# Carbon deposition limit in hydrogen-fed metal-organic growth: response to changed conditions

## Statement

A precursor $\mathrm{PtC}_c\mathrm{H}_b$ is fed with $n$ molecules of $\mathrm{H_2}$ and $m$ atoms of argon per platinum atom. The premises are:

- The precursor decomposes completely, and the platinum forms a pure solid that takes up neither carbon nor hydrogen.
- The remaining gas is ideal and consists of $\mathrm{CH_4}$, $\mathrm{H_2}$ and inert argon, at fixed temperature $T$ and total pressure $P_t$.
- Carbon can deposit as graphite, and the reaction $\mathrm{CH_4 \rightleftharpoons C + 2H_2}$ goes to equilibrium.

The constant $K$ is the value of $p_{\mathrm{H_2}}^2/p_{\mathrm{CH_4}}$ in equilibrium with graphite and has the dimension of pressure. Before any carbon deposits, the gas holds $c$ molecules of methane and $h=n+b/2-2c$ of hydrogen per platinum atom, and we require $h>0$. Its C/H atomic ratio $r$ and the summed pressure $P$ of methane and hydrogen are

$$r=\frac{c}{b+2n}<\frac14,\qquad P=P_t\,\frac{c+h}{c+h+m}.$$

**Limit.** Solid carbon is absent at equilibrium precisely when

$$r\le r^*=\frac{1-s}{4},\qquad s=\sqrt{\frac{K}{K+4P}}.\tag{1}$$

**Response.** The limit depends on temperature and pressure through $K/P$ and falls as this ratio rises:

$$\frac{dr^*}{d\ln(K/P)}=-\sigma,\qquad \sigma=\frac{s(1-s^2)}{8}>0.\tag{2}$$

**Supersaturation.** The carbon activity of the gas before deposition, referred to graphite, is

$$A=\frac{K\,p_{\mathrm{CH_4}}}{p_{\mathrm{H_2}}^2}=\frac{K}{P_t}\,\frac{c\,(c+h+m)}{h^2},\tag{3}$$

and condition (1) is equivalent to $A\le1$.

**Amount.** For $A>1$, the number $\xi$ of carbon atoms deposited per platinum atom is the positive root of

$$(4P_t+K)\,\xi^2+\left[4hP_t+K(h+m)\right]\xi+P_t h^2(1-A)=0.\tag{4}$$

Without argon, the deposited fraction of the carbon is $\xi/c=1-r^*/r$.

## Question

Platinum is grown at $T_0$ = 500 K and $P_0$ = 1 mbar, with $n$ = 7 and no argon. The model precursor is a platinum alkyl with an assumed composition of four methyl groups, $c$ = 4 and $b$ = 12. The model also has an assumed constant $K_0$ = 0.4 mbar at $T_0$ and an assumed, temperature-independent enthalpy of methane decomposition $\Delta H$ = 80 kJ/mol. All numerical results below are those of this model.

In this reference state $r$ = 0.1538 and $r^*$ = 0.1746, so no carbon forms. The margin $D=r^*-r$ is 0.0208, the activity is $A_0$ = 0.576, and the slope is $\sigma$ = 0.0343.

In which direction and by how much does the margin move under each of the following separate changes, and does carbon appear?

1. The temperature is raised by 20 K.
2. The total pressure is halved.
3. Argon is added at unchanged total pressure, in an amount equal to that of methane and hydrogen together ($m$ = 9).
4. The hydrogen feed is raised to $n$ = 10 at unchanged total pressure.
5. One methyl group of the precursor is replaced by an ethyl group.

## Answer by reasoning

Changes 1 to 3 move the limit $r^*$ and leave $r$ fixed. Changes 4 and 5 move $r$ and leave the limit fixed. Carbon appears if the margin falls by more than its reference value.

**1. Heating.** Methane decomposition is endothermic in the model, so by the van 't Hoff equation, $d\ln K/dT=\Delta H/(RT^2)$ with $R$ the gas constant, heating raises $K$ and lowers the limit. To first order in the temperature step,

$$\Delta D\approx-\sigma\,\frac{\Delta H\,\Delta T}{RT_0^2},$$

which is -0.0264. The loss exceeds the margin, so carbon is predicted.

**2. Lower pressure.** The reaction makes two gas molecules from one, so a lower pressure favours carbon. Halving $P$ doubles $K/P$, and to first order in the logarithm $\Delta D\approx-\sigma\ln2$, which is -0.0237. Carbon is again predicted.

**3. Argon.** Argon leaves the C/H ratio and $K$ unchanged, but the stated amount halves $P$. The margin therefore moves as in change 2.

**4. More hydrogen.** Added hydrogen lowers $r$, with $\partial r/\partial n=-2r/(b+2n)$. The margin widens by $\Delta D\approx2r\,\Delta n/(b+2n)$, which is 0.0355, and the film stays free of carbon.

**5. A longer ligand.** The replacement adds one $\mathrm{CH_2}$ unit, whose C/H ratio of 1/2 exceeds $r$. With $j$ added units the ratio is $(c+j)/(b+2n+2j)$, whose slope at $j=0$ is $(1-2r)/(b+2n)$. One unit thus changes the margin by about -0.0266, and carbon is predicted.

## Answer by calculation

For change 1, the integrated van 't Hoff equation

$$K(T)=K_0\exp\left[\frac{\Delta H}{R}\left(\frac1{T_0}-\frac1T\right)\right]$$

gives $K$ = 0.838 mbar. Equations (1), (3) and (4) then give the following values.

| Case | $r$ | $r^*$ | $\Delta D$, first order | $\Delta D$, calculated | $A$ | Carbon deposited, $\xi/c$ (%) |
|---|---|---|---|---|---|---|
| Reference | 0.1538 | 0.1746 | 0 | 0 | 0.576 | 0 |
| 1. Heating | 0.1538 | 0.1459 | -0.0264 | -0.0287 | 1.207 | 5.15 |
| 2. Half pressure | 0.1538 | 0.1479 | -0.0237 | -0.0267 | 1.152 | 3.84 |
| 3. Argon | 0.1538 | 0.1479 | -0.0237 | -0.0267 | 1.152 | 3.62 |
| 4. More hydrogen | 0.1250 | 0.1746 | 0.0355 | 0.0288 | 0.300 | 0 |
| 5. Ethyl group | 0.1786 | 0.1746 | -0.0266 | -0.0247 | 1.125 | 2.21 |

The calculation confirms the predicted sign and the predicted presence or absence of carbon in all five cases. In changes 2 and 3 the loss of margin exceeds the first-order estimate. The reason is that $d\sigma/ds=(1-3s^2)/8$ is positive for $K<2P$, which holds throughout these changes, so the slope steepens along the way.

The limiting C/H ratio $r^*$ of (1) is plotted against $K/P$, together with its first-order estimate in $\ln(K/P)$ about the reference value $K/P$ = 0.4. At fixed $r$ = 0.1538, heating carries the gas across the limit to $K/P$ = 0.838, and halving the pressure or adding argon carries it across to $K/P$ = 0.8. At fixed $K/P$, the ethyl group lifts the gas above the limit, whereas more hydrogen takes it further below.

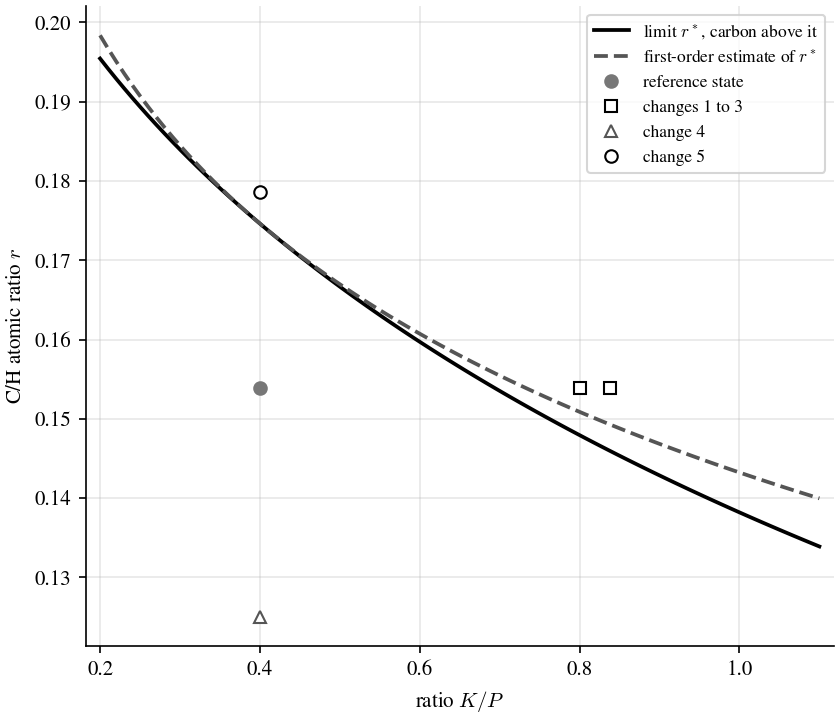

Changes 2 and 3 give the same supersaturation, but less carbon deposits with argon. Decomposition increases the number of reactive gas molecules and thus their share of the total pressure. With argon their summed pressure rises above $P_0/2$ as carbon forms, and the reaction stops earlier.

Setting $A=1$ gives the value at which each parameter, varied alone, reaches the limit:

- Carbon appears above the temperature $\left[1/T_0+(R/\Delta H)\ln A_0\right]^{-1}$, which is 514.8 K.
- It appears below the total pressure $A_0P_0$, which is 0.576 mbar.
- It appears above the argon addition $m=(c+h)(1/A_0-1)$, which is 6.62.
- It appears below the hydrogen feed $n=2c/(1-s)-b/2$, which is 5.45.

## Proof

After $\xi$ carbon atoms per platinum atom have deposited, the gas holds $c-\xi$ molecules of methane and $h+2\xi$ of hydrogen. With $M=c+h+m$, the total number of gas particles is $M+\xi$. The Gibbs energy $G$ per mole of platinum then obeys

$$\frac{dG}{d\xi}=RT\ln\frac{Q}{K},\qquad Q=\frac{p_{\mathrm{H_2}}^2}{p_{\mathrm{CH_4}}}=\frac{P_t\,(h+2\xi)^2}{(c-\xi)(M+\xi)}.$$

On $0\le\xi<c$,

$$\frac{d\ln Q}{d\xi}=\frac{4}{h+2\xi}+\frac1{c-\xi}-\frac1{M+\xi}>0,$$

because $4(M+\xi)>h+2\xi$. Hence $G$ is strictly convex and has a single minimum. At $\xi=0$ the ratio $K/Q$ is the activity $A$ of (3), and the slope of $G$ is $-RT\ln A$. The minimum therefore lies at $\xi=0$ precisely when $A\le1$.

The hydrogen balance $b+2n=4c+2h$ gives $1-4r=h/(2c+h)$. With the definition of $P$, equation (3) becomes

$$A=\frac KP\,\frac{c(c+h)}{h^2}=\frac{K}{4P}\left[\frac1{(1-4r)^2}-1\right].$$

Thus $A\le1$ is equivalent to $(1-4r)^2\ge K/(K+4P)$. Since $1-4r>0$, taking the square root gives (1).

Differentiating $s^2=(K/P)/(K/P+4)$ gives $ds/d\ln(K/P)=s(1-s^2)/2$. Together with $r^*=(1-s)/4$ this is (2).

For $A>1$, the quotient $Q$ starts below $K$ and diverges as $\xi\to c$, so the minimum lies at the interior point where $Q=K$. Expanding $P_t(h+2\xi)^2=K(c-\xi)(M+\xi)$ and using $KcM=P_th^2A$ gives (4).

Without argon the summed pressure stays at $P_t$, so the final, saturated gas has the ratio $r^*$. All $b+2n$ hydrogen atoms remain in the gas, which therefore retains $c-\xi=r^*(b+2n)=c\,r^*/r$ carbon atoms. It follows that $\xi/c=1-r^*/r$.